Dear colleague,

Your 400 kHz bias makes the energy of the ions from the HBr plasma swing about its mean while they etch the polysilicon. The square-root yield law turns this swing into a loss of mean yield. To second order in the full energy width $W$, the fractional loss is
\begin{equation}
\delta_2=\frac{W^2}{64E^2}\,\frac{\sqrt{E}}{\sqrt{E}-\sqrt{E_{\mathrm{th}}}} ,
\label{eq:result}
\end{equation}
where $E$ is the mean ion energy and $E_{\mathrm{th}}$ the threshold energy. The comparison is with ions that all arrive at energy $E$, in the same number. Here is the derivation, followed by an estimate for a model of your process.

\section*{Premises}

\textbf{1. Energy.} An ion that strikes the surface at time $t$ has the energy
\begin{equation}
\varepsilon(t)=E+\frac{W}{2}\sin\omega t ,\qquad W>0 .
\label{eq:energy}
\end{equation}
Thus $W$ is the distance from the lowest to the highest impact energy, and the amplitude of the swing is $W/2$. Both $E$ and $W$ refer to the ions at the surface, not to the voltage at the generator.

\textbf{2. Flux.} The ion flux $\Gamma$ at the surface is constant through the bias period $T=2\pi/\omega$.

\textbf{3. Yield.} Each ion removes, on average,
\begin{equation}
Y(\varepsilon)=A\left(\sqrt{\varepsilon}-\sqrt{E_{\mathrm{th}}}\right),\qquad \varepsilon\ge E_{\mathrm{th}},
\label{eq:yield}
\end{equation}
silicon atoms. One pair of positive constants $A$ and $E_{\mathrm{th}}$ serves for all the ions and for the whole period.

\textbf{4. Range.} The whole swing lies above threshold:
\begin{equation}
E-\frac{W}{2}>E_{\mathrm{th}}>0 .
\label{eq:range}
\end{equation}

\section*{From time to phase}

The mean yield per ion is the number of atoms removed in one period divided by the number of ions that arrive in it. By premise 2 the flux cancels, and the substitution $\theta=\omega t$ gives
\begin{equation}
\langle Y\rangle=\frac{\int_0^T \Gamma\,Y(\varepsilon(t))\,dt}{\int_0^T\Gamma\,dt}
=\frac{1}{2\pi}\int_0^{2\pi}Y\!\left(E+\frac{W}{2}\sin\theta\right)d\theta .
\label{eq:mean}
\end{equation}
The frequency has dropped out: at fixed $E$ and $W$ it does not affect the mean yield.

By premise 4, the yield law (\ref{eq:yield}) holds at every phase, so it may be inserted under the integral. With the dimensionless amplitude
\begin{equation}
x=\frac{W}{2E},\qquad 0<x<1 ,
\label{eq:x}
\end{equation}
the result is
\begin{equation}
\langle Y\rangle=A\left(\sqrt{E}\,m(x)-\sqrt{E_{\mathrm{th}}}\right),\qquad
m(x)=\frac{1}{2\pi}\int_0^{2\pi}\sqrt{1+x\sin\theta}\;d\theta .
\label{eq:m}
\end{equation}
The bound $x<1$ follows from (\ref{eq:range}), which makes $E-W/2$ positive.

\section*{Why the swing costs yield}

Pair each ion with one that arrives half a period later. Their energies are $E+a$ and $E-a$, with $a=(W/2)\sin\theta$. For $a\neq0$,
\begin{equation}
\left(\sqrt{E+a}+\sqrt{E-a}\right)^2=2E+2\sqrt{E^2-a^2}<4E .
\end{equation}
The two square roots therefore add up to less than $2\sqrt{E}$. The energetic ion gains less yield than its partner loses, so $m(x)<1$. It remains to find by how much.

\section*{The expansion}

Since $|x\sin\theta|\le x<1$, the binomial series
\begin{equation}
\sqrt{1+x\sin\theta}=1+\frac{x}{2}\sin\theta-\frac{x^2}{8}\sin^2\theta+\cdots
=\sum_{n=0}^{\infty}b_n x^n\sin^n\theta,\qquad b_n=\binom{1/2}{n},
\label{eq:series}
\end{equation}
converges uniformly in $\theta$, and we may average it term by term. Odd powers of $\sin\theta$ average to zero, because they change sign when $\theta$ advances by $\pi$. The average of $\sin^2\theta$ is $1/2$, because $\sin^2\theta$ and $\cos^2\theta$ have equal averages and add up to 1. Hence
\begin{equation}
m(x)=1-\frac{x^2}{16}+O(x^4)=1-\frac{W^2}{64E^2}+O\!\left(\frac{W^4}{E^4}\right).
\label{eq:m2}
\end{equation}
The factor 64 is the product of 8 from the curvature of the square root, 2 from the average of $\sin^2\theta$, and 4 from the squared half-width.

Now define the fractional loss and insert (\ref{eq:m}):
\begin{equation}
\delta=\frac{Y(E)-\langle Y\rangle}{Y(E)}
=S\,[1-m(x)],\qquad
S=\frac{\sqrt{E}}{\sqrt{E}-\sqrt{E_{\mathrm{th}}}} .
\label{eq:delta}
\end{equation}
The constant $A$ cancels. With (\ref{eq:m2}), the term of second order is $\delta_2=S\,W^2/(64E^2)$, which is (\ref{eq:result}).

The factor $S=1/(1-\sqrt{E_{\mathrm{th}}/E})$ exceeds 1 and grows as $E$ comes down towards $E_{\mathrm{th}}$. At given $E$ and $W$, the threshold leaves the absolute loss $A\sqrt{E}\,[1-m(x)]$ unchanged but reduces the yield by which it is divided.

\section*{What the higher orders add}

You will want to know how far to trust the second-order term. Write
\begin{equation}
1-m(x)=\sum_{k=1}^{\infty}c_kx^{2k},\qquad
c_k=-b_{2k}\,\langle\sin^{2k}\theta\rangle .
\end{equation}
Two ratios fix all the coefficients. The definition of the binomial coefficient gives
\begin{equation}
\frac{b_{2k+2}}{b_{2k}}=\frac{(2k-\frac12)(2k+\frac12)}{(2k+1)(2k+2)},
\end{equation}
and integration by parts gives
\begin{equation}
\frac{\langle\sin^{2k+2}\theta\rangle}{\langle\sin^{2k}\theta\rangle}=\frac{2k+1}{2k+2}.
\end{equation}
Their product is
\begin{equation}
\frac{c_{k+1}}{c_k}=\frac{16k^2-1}{16(k+1)^2},
\label{eq:ratio}
\end{equation}
which lies between 0 and 1 for every $k\ge1$. Since $c_1=1/16$ is positive, all $c_k$ are positive, and they decrease with $k$. In particular, $c_2/c_1=15/64$.

Keeping the first two terms alone gives a lower bound on the loss. Replacing every $c_k$ with $k\ge3$ by the larger $c_2$ and summing the geometric series gives an upper bound:
\begin{equation}
\delta_2\left(1+\frac{15}{64}x^2\right)<\delta<
\delta_2\left(1+\frac{15}{64}\,\frac{x^2}{1-x^2}\right).
\label{eq:bounds}
\end{equation}
The second-order formula thus understates the loss, by a relative amount of order $x^2$.

\section*{An equivalent energy}

The loss can also be stated as a shift in energy. Let $E_*$ be the single energy at which the yield equals $\langle Y\rangle$. Equating $Y(E_*)$ with (\ref{eq:m}) gives $\sqrt{E_*}=\sqrt{E}\,m(x)$, and squaring gives
\begin{equation}
E_*=E\,m(x)^2=E-\frac{W^2}{32E}+O\!\left(\frac{W^4}{E^3}\right).
\label{eq:shift}
\end{equation}
The threshold is absent from this shift. It enters the fractional loss through the yield by which we divide.

\section*{Numbers for a model of your process}

Take a bias frequency of 400 kHz, so that the period is 2.50 µs. Let the mean ion energy be $E=60$ eV and the full width $W=30$ eV. For the model polysilicon I use an assumed threshold of $E_{\mathrm{th}}=20$ eV; the results below are therefore the model's.

The impact energy runs from 45 eV to 75 eV, wholly above the threshold, as premise 4 requires. The dimensionless amplitude is $x=0.250$. The two factors of (\ref{eq:result}) are
\begin{equation}
\frac{W^2}{64E^2}=0.391\,\%,\qquad S=2.37,
\end{equation}
and their product is
\begin{equation}
\delta_2=0.924\,\% .
\end{equation}
The bounds (\ref{eq:bounds}) place the full loss between 0.9378\,\% and 0.9387\,\%. Numerical integration of $m(x)$ gives 0.9382\,\%, which lies between them.

How far does the second-order formula fall short as the swing widens? The plot shows the full loss $\delta$ and its second-order term $\delta_2$ against the width $W$, with $E=60$ eV and $E_{\mathrm{th}}=20$ eV held fixed, up to the width at which the lowest impact energy reaches the threshold. The curves nearly coincide at the model's width of 30 eV and then separate, until at 80 eV the full loss is 7.4\,\% and the second-order term gives 6.6\,\%.

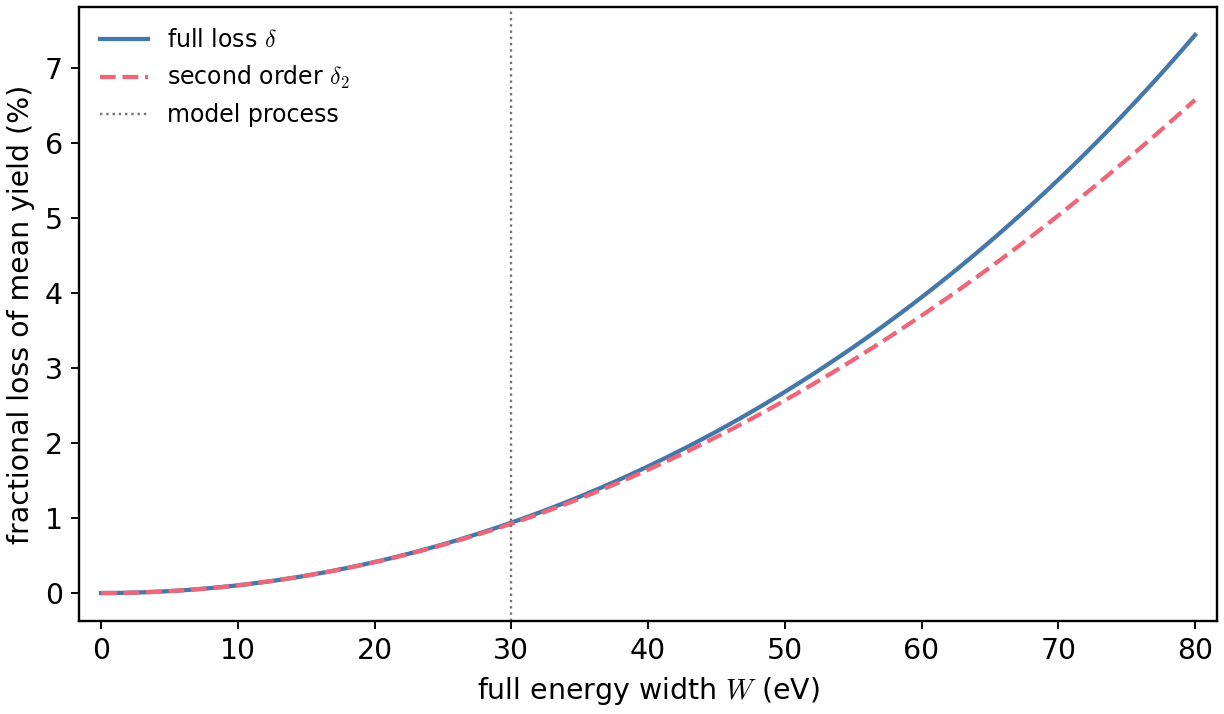

By (\ref{eq:shift}), the swing acts to second order like a lowering of a single ion energy by 0.469 eV.

For the etched depth, suppose that all removal follows the yield law (\ref{eq:yield}) and that the film has a uniform atomic density. Depth is then proportional to mean yield at a fixed number of ions per area. If ions of the single energy $E$ would remove 200 nm, the same number of ions with the swing removes less by $\delta_2$ times that depth, or 1.85 nm to second order.